# Gain in detachment length from an anti-stiction coating

**The claim, with its conventions.** Two faces of the same apolar solid touch. $W$ is the reversible work per unit area that separates them, counted positive. A drop of an apolar probe liquid with surface tension $\gamma_L$ meets the solid at the angle $\theta$, measured through the liquid, with $0<\theta<\pi$. Then

$$W=\tfrac12\,\gamma_L(1+\cos\theta)^2 .$$

A cantilever of length $L$, width $b$, thickness $t$ and Young's modulus $E$ is clamped at height $h$ above the substrate. Its detachment length $L_d$ is the length below which no equilibrium with a flat adhered segment exists. If a coating on both faces changes the angle from $\theta_1$ to $\theta_2$, then

$$\frac{L_{d,2}}{L_{d,1}}=\sqrt{\frac{1+\cos\theta_1}{1+\cos\theta_2}} .$$

## First derivation: surface energies and an energy minimum

**Beside "the angle gives the work of adhesion".** The angle belongs to the solid–liquid pair. Young's equation is $\gamma_S-\gamma_{SL}=\gamma_L\cos\theta$. Separating liquid from solid removes the interface and creates two free surfaces, so

$$W_{SL}=\gamma_S+\gamma_L-\gamma_{SL}=\gamma_L(1+\cos\theta).$$

This is not yet the work between two solids.

**Beside "for apolar surfaces".** This premise supplies the missing equation, the geometric-mean rule $W_{SL}=2\sqrt{\gamma_S\gamma_L}$. Equating the two expressions for $W_{SL}$ and squaring gives

$$\gamma_S=\tfrac14\,\gamma_L(1+\cos\theta)^2 .$$

**Beside "identical".** Two faces of one solid join without an interfacial energy. Separating them creates two free surfaces, hence $W=2\gamma_S$, which is the stated formula.

**Beside "the beam is S-shaped".** Let $s$ be the free span between the adhered segment and the clamp, and $x$ the distance from the edge of that segment. The span has zero slope at both ends and rises by $h$:

$$u(x)=h\left(\frac{3x^2}{s^2}-\frac{2x^3}{s^3}\right).$$

With $I=bt^3/12$, its bending energy is

$$\frac{EI}{2}\int_0^s u''^2\,dx=\frac{6EIh^2}{s^3}.$$

**Beside "minimise".** The adhered area is $b(L-s)$. The total energy and its derivative are

$$\Pi(s)=\frac{6EIh^2}{s^3}-Wb(L-s),\qquad \Pi'(s)=-\frac{18EIh^2}{s^4}+Wb .$$

The derivative vanishes at

$$s_*^4=\frac{18EIh^2}{Wb}=\frac{3Et^3h^2}{2W}.$$

There $\Pi''=72EIh^2/s_*^5>0$, so this is a minimum. If $L>s_*$, a segment of length $L-s_*$ stays down. If $L<s_*$, the energy falls all the way to $s=L$ and the segment shrinks to nothing. Therefore $L_d=s_*$.

**Beside "the square root".** The length varies as $W^{-1/4}$, while $W$ varies as $(1+\cos\theta)^2$. Together they give $L_d\propto(1+\cos\theta)^{-1/2}$, which is the claimed ratio. Putting $W_{SL}$ in place of $W$ would give a fourth root instead.

## Second derivation: pair forces and local force balances

**Beside "geometric mean".** Here the rule is derived. Let atoms $i$ and $j$ attract with energy $-C_{ij}/r^6$. London's formula, with polarisability volumes $\alpha$ and excitation energies $\varepsilon$, reads

$$C_{ij}=\frac32\,\alpha_i\alpha_j\,\frac{\varepsilon_i\varepsilon_j}{\varepsilon_i+\varepsilon_j}.$$

If solid and liquid have equal $\varepsilon$, then $C_{SL}^2=C_{SS}C_{LL}$.

**Beside "sum over both bodies".** An atom at distance $z$ from a half-space of number density $\rho_j$ has the energy

$$-\rho_jC_{ij}\int_z^\infty dy\int_0^\infty\frac{2\pi r\,dr}{(r^2+y^2)^3}=-\frac{\pi\rho_jC_{ij}}{6z^3}.$$

Summing over a second half-space, from the contact distance $D_0$ outward, gives

$$W_{ij}=\frac{A_{ij}}{12\pi D_0^2},\qquad A_{ij}=\pi^2C_{ij}\rho_i\rho_j .$$

With one $D_0$ for all pairs, $W_{SL}^2=W_{SS}W_{LL}$. Splitting the liquid creates two surfaces, so $W_{LL}=2\gamma_L$.

**Beside "contact angle".** Young's equation is not needed. Consider a liquid film of thickness $v$ on the solid. Lift a liquid half-space off this film. The half-space was attracted by liquid from $D_0$ to $D_0+v$ and by solid beyond. The work of lifting is

$$W_{LL}+P(v),\qquad P(v)=\frac{A_{SL}-A_{LL}}{12\pi(D_0+v)^2}.$$

Before lifting, the energy per area is $\gamma_{SL}$. Afterwards it is that of the film plus $\gamma_L$. The film therefore has the energy $\gamma_{SL}+\gamma_L+P(v)$, and $P$ is its thickness-dependent part.

Near the drop's edge let the liquid surface have the slope angle $\phi$, with $dv/dx=\tan\phi$. For a drop so large that its capillary pressure vanishes, the normal force balance is

$$\gamma_L\frac{d(\sin\phi)}{dx}=\frac{dP}{dv}.$$

Multiplication by $\tan\phi$ turns it into $-\gamma_L\,d(\cos\phi)/dx=dP/dx$, so $\gamma_L\cos\phi+P$ is constant along the surface.

At the edge $v=0$. A smooth solid exerts no horizontal point force there, so the surface starts with $\phi=0$. Far from the edge $P=0$ and $\phi=\theta$. Hence

$$\gamma_L\cos\theta=\gamma_L+P(0)=\gamma_L+W_{SL}-W_{LL}.$$

With $W_{LL}=2\gamma_L$ this becomes $W_{SL}=\gamma_L(1+\cos\theta)$, and

$$W=W_{SS}=\frac{W_{SL}^2}{W_{LL}}=\tfrac12\,\gamma_L(1+\cos\theta)^2 .$$

**Beside "the edge of the adhered segment".** No energy of the whole beam is needed either. At separation $u$ beyond contact, the faces attract with the traction $\sigma(u)=A_{SS}/[6\pi(D_0+u)^3]$, whose integral over all $u>0$ is $W$. The beam obeys $EIu''''=-b\,\sigma(u)$. Multiplying by $u'$ and integrating from the edge gives

$$EI\left(u'u'''-\tfrac12u''^2\right)+b\int_0^u\sigma\,du=0 .$$

The constant is zero because slope and bending moment vanish at the edge: the rigid support can push but exerts no couple.

In the limit $D_0/h\to0$ the traction acts in a vanishing part of the span. The rest is the cubic with zero height and slope at one end and height $h$ and zero slope at the clamp. At the clamp $u'=0$ and $u''=-6h/s^2$, so

$$\frac{18EIh^2}{s^4}=bW .$$

A flat segment requires $L>s$. This gives the same $L_d$ and, with the $W$ just found, the same ratio.

## What each route assumes

**Both routes.** The beam is straight when free, slender, linearly elastic, of small slope and without axial force. The coating leaves $E$, $t$ and $h$ unchanged. The faces are smooth, and vapour does not adsorb on them. If a fraction $f$ of the area carries the adhesion, $W$ becomes $fW$ and $L_d$ gains the factor $f^{-1/4}$. The ratio is unchanged if $f$ is the same before and after coating.

**First route.** It takes Young's equation and the geometric-mean rule as premises. It needs no law for the force at a distance.

**Second route.** It takes additive, unretarded $r^{-6}$ attractions, equal excitation energies, one contact distance $D_0$, and a film energy that depends on the local thickness. If the excitation energies differ, $C_{SL}=q\sqrt{C_{SS}C_{LL}}$ with

$$q=\frac{2\sqrt{\varepsilon_S\varepsilon_L}}{\varepsilon_S+\varepsilon_L}<1 .$$

Then $W=\gamma_L(1+\cos\theta)^2/(2q^2)$, and the simple formula gives too small a work. The ratio survives if $q$ is the same for both surfaces.

## The numbers for a fluorocarbon film on aluminium

**Beside "from the angles alone".** Let a fluorocarbon plasma film on both aluminium faces change the diiodomethane angle from 40° to 80°. The liquid and both states of the surface are modelled as apolar. The detachment length is then multiplied by 1.23, without any value for $\gamma_L$ or the beam.

**Beside "lengths need more".** Take a narrow single-crystal aluminium beam along [100]. Under uniaxial stress the transverse stresses vanish, which gives

$$E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}} .$$

The compiled room-temperature values $C_{11}=$ 106.75 GPa and $C_{12}=$ 60.41 GPa (Blaschke) yield $E=$ 63.1 GPa. Let $t=$ 1 µm and $h=$ 2 µm, and let the model liquid have an assumed surface tension of 0.05 N/m.

| Surface | $\theta$ | $W$ (J/m²) | $L_d$ (µm) |
|---|---|---|---|
| before coating | 40° | 0.0780 | 46.9 |
| after coating | 80° | 0.0344 | 57.6 |

A model beam 50 µm long lies between the two detachment lengths. It has an equilibrium with a flat adhered segment before coating and none afterwards.

The detachment length $L_d$ is plotted against the contact angle $\theta$, with $E=$ 63.1 GPa, $t=$ 1 µm, $h=$ 2 µm and $\gamma_L=$ 0.05 N/m held fixed. It rises with the angle and crosses the length of the 50 µm beam between the two marked angles. To the left of the crossing this beam has an equilibrium with a flat adhered segment, and to the right it has none.

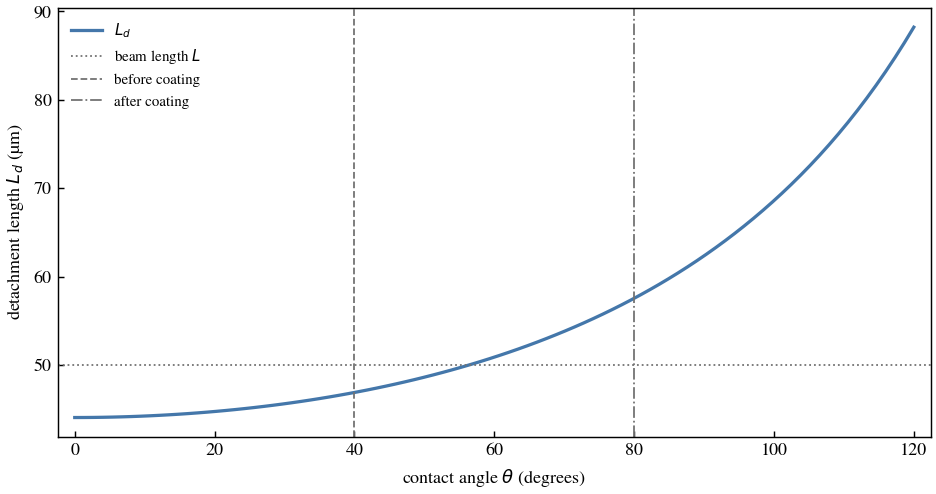

